\section*{Critical susceptibility and relaxation rate of the Ising chain: a wrong use and its repair}

\paragraph{Beside the Hamiltonian.}
The three comments marked ``wrong attempt'' apply the quantum critical formulas to an ordered chain whose gap exceeds the temperature, and the answer they reach is wrong. The attempt and its repair share the following conventions. Set $\hbar=k_B=1$ and take an infinite chain of Pauli spins with spacing $a$,
\begin{equation}
H=-J\sum_j\left(\sigma^z_j\sigma^z_{j+1}+g\,\sigma^x_j\right),\qquad J>0,\quad g>0 .
\end{equation}
The Jordan--Wigner transformation turns $H$ into free fermions of energy
\begin{equation}
\epsilon_k=\Lambda\sqrt{(1-g)^2+4g\sin^2(ka/2)}\simeq\sqrt{\Delta^2+c^2k^2},
\end{equation}
with $\Lambda=2J$, $\Delta=\Lambda(1-g)$ and $c=\Lambda a$. The second form is the scaling limit $|\Delta|,T\ll\Lambda$, $|k|a\ll1$, which is used throughout. For $g<1$ the ground state is ordered and each fermion is a kink between two oppositely magnetised domains. Pfeuty's result for the spontaneous magnetisation $N_0$ is
\begin{equation}\label{eq:order}
N_0^2=(1-g^2)^{1/4}\simeq(2\Delta/\Lambda)^{1/4}.
\end{equation}

\paragraph{Beside the word ``rate''.}
Three rates have to be kept apart. All derive from $C(x,t)=\langle\sigma^z(x,t)\,\sigma^z(0,0)\rangle$. The first, $1/\tau_\varphi$, is the local decay rate, defined by $C(0,t)\propto e^{-t/\tau_\varphi}$ at long times. The second, $\Gamma_R$, comes from the Kubo susceptibility at zero wave number:
\begin{equation}\label{eq:kubo}
\chi(0,\omega)=-2\int dx\int_0^\infty dt\,e^{i\omega t}\,\mathrm{Im}\,C(x,t),\qquad
\frac1{\Gamma_R}=-i\,\frac{\partial\ln\chi}{\partial\omega}\bigg|_{\omega=0}.
\end{equation}
With this sign, $\chi(0,\omega)$ agrees with $\chi(0,0)/(1-i\omega/\Gamma_R)$ to first order in $\omega$. The third belongs to a nucleus of Larmor frequency $\omega_n$, coupled to one spin by $A\,I^\perp\sigma^z_0$, where $I^\perp$ is a nuclear spin component perpendicular to the nuclear Zeeman axis. For $\omega_n\ll T$ and $A\tau_\varphi\ll1$ the golden rule gives
\begin{equation}\label{eq:nmr}
\frac1{T_1}=\frac{A^2}{2}\int_{-\infty}^{\infty}dt\,e^{i\omega_nt}\,C(0,t).
\end{equation}

\paragraph{Beside the setting.}
Let one isolated chain with one nucleus stand for the relaxation of $^{93}$Nb in CoNb$_2$O$_6$. The parameters are assumed, so every number below belongs to this model and none to the compound: $J/k_B$ = 25 K, $g$ = 0.9, $A/h$ = 1 MHz and $\omega_n/2\pi$ = 10 MHz. They give $\Lambda/k_B$ = 50 K and $\Delta/k_B$ = 5.0 K. The rates are wanted at $T$ = 1.0 K.

\paragraph{Wrong attempt, first step: from the plane to the cylinder.}
The attempt argues that $\Delta/\Lambda$ = 0.10 is small, declares the chain critical, and starts from the ground-state correlator of the conformal theory in imaginary time $\tau$:
\begin{equation}\label{eq:plane}
\Delta\ll\Lambda\quad\overset{\text{wrong}}{\Longrightarrow}\quad
C_{T=0}(x,\tau)=\frac{b\,\Lambda^{-1/4}}{(\tau^2+x^2/c^2)^{1/8}} .
\end{equation}
The amplitude is fixed by Pfeuty's equal-time correlator of spins $n$ sites apart at $g=1$,
\begin{equation}
b=\lim_{n\to\infty}n^{1/4}\left(\frac2\pi\right)^{n}\prod_{l=1}^{n-1}\left(1-\frac1{4l^2}\right)^{l-n}=0.645.
\end{equation}
At temperature $T$ the coordinate $w=\tau+ix/c$ lives on a cylinder of circumference $1/T$, which $z=e^{2\pi iTw}$ maps to the plane. The spin is a primary field of scaling dimension $1/8$, so each of the two spins brings a factor $|dz/dw|^{1/8}=(2\pi T|z|)^{1/8}$. Since $|z_1-z_2|=2|z_1z_2|^{1/2}\,|\sin\pi T(w_1-w_2)|$, the powers of $|z_1z_2|$ cancel and leave
\begin{equation}\label{eq:cyl}
C(x,\tau)=\frac{b\,(\pi T/\Lambda)^{1/4}}{\left[\sin\pi T(\tau+ix/c)\,\sin\pi T(\tau-ix/c)\right]^{1/8}} .
\end{equation}
At $\tau=0$ this is proportional to $[\sinh(\pi T|x|/c)]^{-1/4}$, and at $x=0$, $\tau=it$ to $[\sinh\pi Tt]^{-1/4}$. The correlation length and local decay rate are therefore
\begin{equation}\label{eq:xic}
\xi=\frac{4c}{\pi T},\qquad \frac1{\tau_\varphi}=\frac{\pi T}{4}.
\end{equation}

\paragraph{Wrong attempt, second step: the Fourier transform.}
Put $\tau=it+0^+$ with $t>0$, and let $u=t-x/c$, $v=t+x/c$. Outside the light cone the two sines have opposite phases and $C$ is real. Inside it, where $u,v>0$, each has the phase $e^{i\pi/2}$, so that
\begin{equation}
-2\,\mathrm{Im}\,C=\frac{2b\sin(\pi/8)\,(\pi T/\Lambda)^{1/4}}{[\sinh\pi Tu\,\sinh\pi Tv]^{1/8}} .
\end{equation}
With $dx\,dt=(c/2)\,du\,dv$ and $t=(u+v)/2$, the integral in \eqref{eq:kubo} splits into two equal factors. The substitution $y=e^{-2\pi Tu}$ turns each into Euler's beta integral:
\begin{equation}
\int_0^\infty\frac{e^{i\omega u/2}\,du}{(\sinh\pi Tu)^{1/8}}
=\frac{2^{1/8}\,\Gamma(\frac78)}{2\pi T}\,
\frac{\Gamma(\frac1{16}-\frac{i\omega}{4\pi T})}{\Gamma(\frac{15}{16}-\frac{i\omega}{4\pi T})} .
\end{equation}
Hence
\begin{equation}\label{eq:chic}
\chi(0,\omega)=\frac{b\,c\,\sin(\pi/8)\,\Gamma(\frac78)^2}{\Lambda^{1/4}\,(2\pi T)^{7/4}}
\left[\frac{\Gamma(\frac1{16}-\frac{i\omega}{4\pi T})}{\Gamma(\frac{15}{16}-\frac{i\omega}{4\pi T})}\right]^2 .
\end{equation}
The logarithmic derivative gives $1/\Gamma_R=[\psi(\frac{15}{16})-\psi(\frac1{16})]/(2\pi T)$, where $\psi$ is the digamma function. The reflection formula $\psi(1-s)-\psi(s)=\pi\cot\pi s$ then yields, with units restored,
\begin{equation}\label{eq:gc}
\Gamma_R=2\tan\frac{\pi}{16}\;\frac{k_BT}{\hbar}=0.398\,\frac{k_BT}{\hbar}.
\end{equation}

\paragraph{Wrong attempt, last step: the nuclear rate.}
The correlator \eqref{eq:cyl} decays on the time scale $1/T$, so $\omega_n\ll T$ allows $\omega_n=0$ in \eqref{eq:nmr}. The function $C(0,t)$ is analytic for $-1/T<\mathrm{Im}\,t<0$. Shifting the contour to the middle of this strip replaces each sine by $\cosh\pi Tt$, and
\begin{equation}\label{eq:t1c}
\frac1{T_1}=\frac{A^2\,bB}{2\,\Lambda^{1/4}(\pi T)^{3/4}},\qquad
B=\int_{-\infty}^{\infty}\frac{ds}{(\cosh s)^{1/4}}=\frac{\sqrt\pi\,\Gamma(\frac18)}{\Gamma(\frac58)}=9.31.
\end{equation}
The \textbf{wrong answer} for the model at 1.0 K is thus $\Gamma_R$ = 52.1 ns$^{-1}$ and $1/T_1$ = 0.144 ms$^{-1}$, with $1/T_1\propto T^{-3/4}$ on further cooling.

\paragraph{The symptom.}
Let $T\to0$ in \eqref{eq:cyl} at $\tau=0$. The result $b\,(a/|x|)^{1/4}$ vanishes at large distance, whereas the ground-state correlator must tend to $N_0^2$ = 0.669 by \eqref{eq:order}. The attempt has lost the magnetic order.

The same defect shows at finite temperature. The equal-time correlator of the free-fermion solution is a Toeplitz determinant, and Szeg\H{o}'s theorem gives its decay length for $g<1$:
\begin{equation}\label{eq:szego}
\frac1\xi=\int\frac{dk}{2\pi}\,\ln\coth\frac{\epsilon_k}{2T}.
\end{equation}
For $\Delta/T\to0$ the integral $\int_0^\infty\ln\coth(y/2)\,dy=\pi^2/4$ reproduces $\xi=4c/\pi T$, which confirms the conformal map at the critical point. For the model at 1.0 K, however, \eqref{eq:szego} gives $\xi/a$ = 3880, against 63.7 from \eqref{eq:xic}. The attempt makes the domains too short by a factor of 61.

\paragraph{The faulty line.}
The fault is the implication in \eqref{eq:plane}. The condition $\Delta\ll\Lambda$ justifies a continuum theory, but that theory still has the mass $\Delta$. Under a rescaling of lengths and times by a common factor, $\Delta$ and $T$ both scale as energies and their ratio is unchanged. The scaling form is therefore
\begin{equation}
C(x,\tau)=(T/\Lambda)^{1/4}\,\Phi\!\left(Tx/c,\;T\tau,\;\Delta/T\right),
\end{equation}
and \eqref{eq:cyl} is its value at $\Delta/T=0$. Equations \eqref{eq:cyl} to \eqref{eq:t1c} are correct in the regime $|\Delta|\ll T\ll\Lambda$. A gapped chain with $T\ll|\Delta|$ violates this premise on either side of $g=1$, and the model has $\Delta/T$ = 5.0.

Feeding the massive ground-state correlator into the map would not repair the step. The mass multiplies an operator of scaling dimension 1, so a uniform $\Delta$ on the cylinder corresponds to the nonuniform mass $\Delta\,|dw/dz|=\Delta/(2\pi T|z|)$ on the plane.

\paragraph{Mended derivation: count the kinks.}
Take $T\ll\Delta\ll\Lambda$ on the ordered side. The Fermi occupation reduces to $e^{-\epsilon_k/T}$, and the expansion $\epsilon_k\simeq\Delta+c^2k^2/2\Delta$ gives the kink density
\begin{equation}
\rho=\int\frac{dk}{2\pi}\,e^{-\epsilon_k/T}\simeq\frac1c\sqrt{\frac{\Delta T}{2\pi}}\;e^{-\Delta/T}.
\end{equation}
The thermal wavelength is of order $c/\sqrt{\Delta T}$, so its ratio to the kink spacing is of order $e^{-\Delta/T}$. Following Sachdev and Young, treat the kinks as classical particles at distances beyond this wavelength and at times beyond $1/T$. Because they are free fermions, their world lines form a set of independent straight lines with velocities $v_k=d\epsilon_k/dk$.

The magnetisation is $\pm N_0$ between world lines and changes sign at each of them. A line of velocity $v_k$ separates the points $(0,0)$ and $(x,t)$ if its starting position lies in an interval of length $|x-v_kt|$. The number $n$ of separating lines is thus Poisson distributed, with mean $\bar n=\int(dk/2\pi)\,e^{-\epsilon_k/T}|x-v_kt|$. The average sign is $\sum_n(-1)^ne^{-\bar n}\bar n^n/n!=e^{-2\bar n}$, and therefore
\begin{equation}\label{eq:kink}
C(x,t)=N_0^2\exp\left[-\int\frac{dk}{\pi}\,e^{-\epsilon_k/T}\,|x-v_kt|\right].
\end{equation}
Setting $t=0$ gives $1/\xi=2\rho$. Setting $x=0$ and using $|v_k|\,dk=d\epsilon$ on each of the two branches gives the local rate:
\begin{equation}\label{eq:act}
\frac1\xi=\frac1c\sqrt{\frac{2\Delta T}{\pi}}\;e^{-\Delta/T},\qquad
\frac1{\tau_\varphi}=\frac2\pi\int_\Delta^\infty d\epsilon\,e^{-\epsilon/T}=\frac{2T}{\pi}\,e^{-\Delta/T}.
\end{equation}
Both symptoms are gone. As $T\to0$, \eqref{eq:kink} tends to $N_0^2$. The relation $1/\xi=2\rho$ also follows from \eqref{eq:szego}, since $\ln\coth(\epsilon/2T)\simeq2e^{-\epsilon/T}$ for $\epsilon\gg T$. For the model at 1.0 K the leading-order form \eqref{eq:act} gives $\xi/a$ = 4160, which is 7.1\% above the value from \eqref{eq:szego}.

The correlation length $\xi/a$ is plotted against temperature from \eqref{eq:szego}, \eqref{eq:act} and \eqref{eq:xic}, all in the scaling limit, with $\Lambda/k_B$ = 50 K and $\Delta/k_B$ = 5.0 K held fixed. For $T\ll\Delta$ the Szeg\H{o} integral follows the activated growth of the kink gas, while the critical law $\xi\propto1/T$ falls ever further below it on cooling. The integral approaches the critical law only when $T$ is well above $\Delta$, where the kink formula fails in turn.

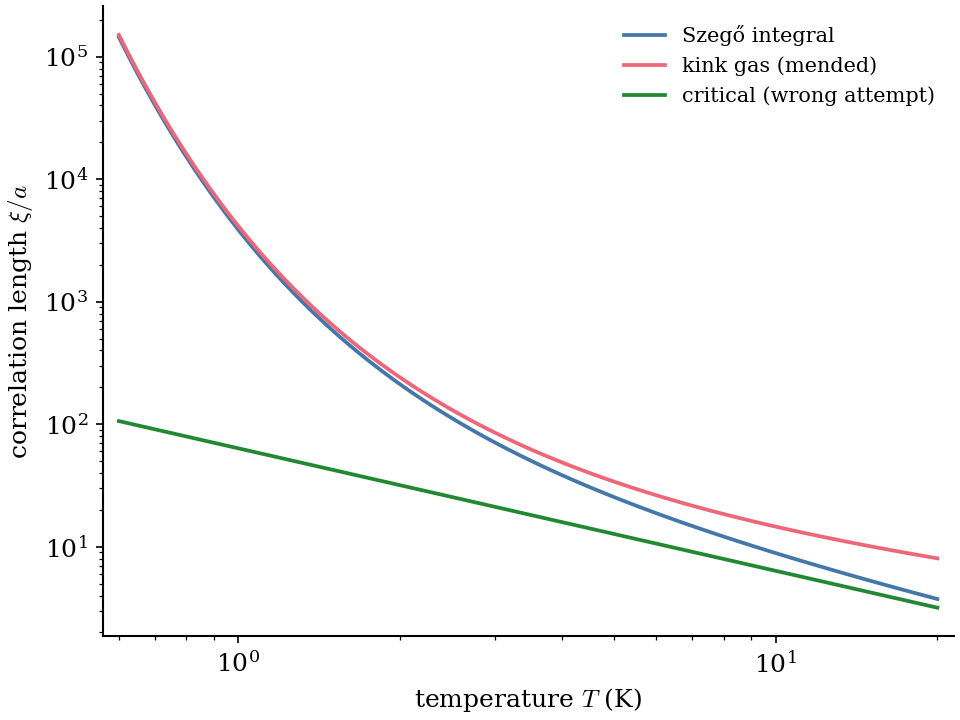

\paragraph{Mended derivation: from $1/\tau_\varphi$ to $\Gamma_R$.}
The activated rate in \eqref{eq:act} is a local rate, so a comparison with \eqref{eq:gc} needs one more step. To leading order in $T/\Delta$ the velocities are Gaussian with variance $c^2T/\Delta$. Averaging $|x-v_kt|$ over them for $t>0$ gives
\begin{equation}
C=N_0^2\,e^{-(t/\tau_\varphi)f(s)},\qquad s=\frac{|x|\,\tau_\varphi}{\xi\,t},\qquad
f(s)=s\,\mathrm{erf}\frac{s}{\sqrt\pi}+e^{-s^2/\pi}.
\end{equation}
Since $1/\tau_\varphi\ll T$, the fluctuation--dissipation theorem takes its classical form. With $G(t)=\int dx\,C(x,t)$ it reads
\begin{equation}
\chi(0,\omega)=\frac1T\left[G(0)+i\omega\int_0^\infty dt\,e^{i\omega t}\,G(t)\right],
\end{equation}
and \eqref{eq:kubo} becomes $1/\Gamma_R=\int_0^\infty G\,dt/G(0)$. Here $G(0)=2N_0^2\xi$. In the double integral over $x$ and $t$, replace $x$ by $s$. The time integral is then $\int_0^\infty\theta\,e^{-\theta f}d\theta=1/f^2$ with $\theta=t/\tau_\varphi$, and
\begin{equation}\label{eq:go}
\chi(0,0)=\frac{2N_0^2\,\xi}{T},\qquad
\Gamma_R=\frac1{\kappa\tau_\varphi}=\frac{2T}{\pi\kappa}\,e^{-\Delta/T},\qquad
\kappa=\int_0^\infty\frac{ds}{f(s)^2}=1.72.
\end{equation}

\paragraph{Mended derivation: the nuclear rate.}
Insert $C(0,t)=N_0^2e^{-|t|/\tau_\varphi}$ into \eqref{eq:nmr}. The Larmor frequency has to be kept, because $\omega_n\ll T$ no longer implies $\omega_n\tau_\varphi\ll1$:
\begin{equation}\label{eq:t1o}
\frac1{T_1}=\frac{A^2N_0^2\,\tau_\varphi}{1+\omega_n^2\tau_\varphi^2}.
\end{equation}
While $\omega_n\tau_\varphi\ll1$, this is proportional to $e^{\Delta/T}/T$. The slope of $\ln(1/T_1)$ against $\ln T$ is then $-(1+\Delta/T)$, where the attempt has $-3/4$. Both laws rise on cooling, so a rising nuclear rate does not by itself identify the critical regime.

\paragraph{The size of the error.}
Dividing \eqref{eq:gc} by \eqref{eq:go}, and \eqref{eq:t1o} by \eqref{eq:t1c}, gives
\begin{equation}
\frac{\Gamma_R^{\rm wrong}}{\Gamma_R^{\rm mended}}=\pi\kappa\tan\frac\pi{16}\;e^{\Delta/T},\qquad
\frac{(1/T_1)^{\rm mended}}{(1/T_1)^{\rm wrong}}
=\frac{\pi^2}{bB}\left(\frac{2\Delta}{\pi T}\right)^{1/4}\frac{e^{\Delta/T}}{1+\omega_n^2\tau_\varphi^2}.
\end{equation}
The hyperfine coupling and the scale $\Lambda$ drop out of both ratios. The table gives the model's values, with the mended ones at leading order in $T/\Delta$ and $\Delta/\Lambda$. At its lowest temperature $A\tau_\varphi$ = 0.049 and $\omega_n/T$ = 6.0 × 10⁻⁴, so the premises of \eqref{eq:nmr} are met in every column.

\begin{center}
\begin{tabular}{lccc}
\hline
$T$ (K) & 1.25 & 1.0 & 0.8 \\
\hline
$\Delta/T$ & 4 & 5 & 6.25 \\
$\tau_\varphi$, mended (ns) & 0.524 & 1.78 & 7.77 \\
$\Gamma_R$, wrong (ns$^{-1}$) & 65.1 & 52.1 & 41.7 \\
$\Gamma_R$, mended (ns$^{-1}$) & 1.11 & 0.327 & 0.0749 \\
wrong/mended & 58.7 & 159 & 556 \\
$1/T_1$, wrong (ms$^{-1}$) & 0.122 & 0.144 & 0.171 \\
$1/T_1$, mended (ms$^{-1}$) & 13.8 & 46.4 & 166 \\
mended/wrong & 113 & 322 & 971 \\
\hline
\end{tabular}
\end{center}

At 1.0 K the attempt makes $\Gamma_R$ too large by a factor of 160 and $1/T_1$ too small by a factor of 320. Its static susceptibility \eqref{eq:chic} is too small by a factor of 110 against \eqref{eq:go}. The two rates err in opposite directions because $\Gamma_R$ is inversely proportional to the time a spin waits for a kink, whereas for $\omega_n\tau_\varphi\ll1$ the nuclear rate is proportional to that time.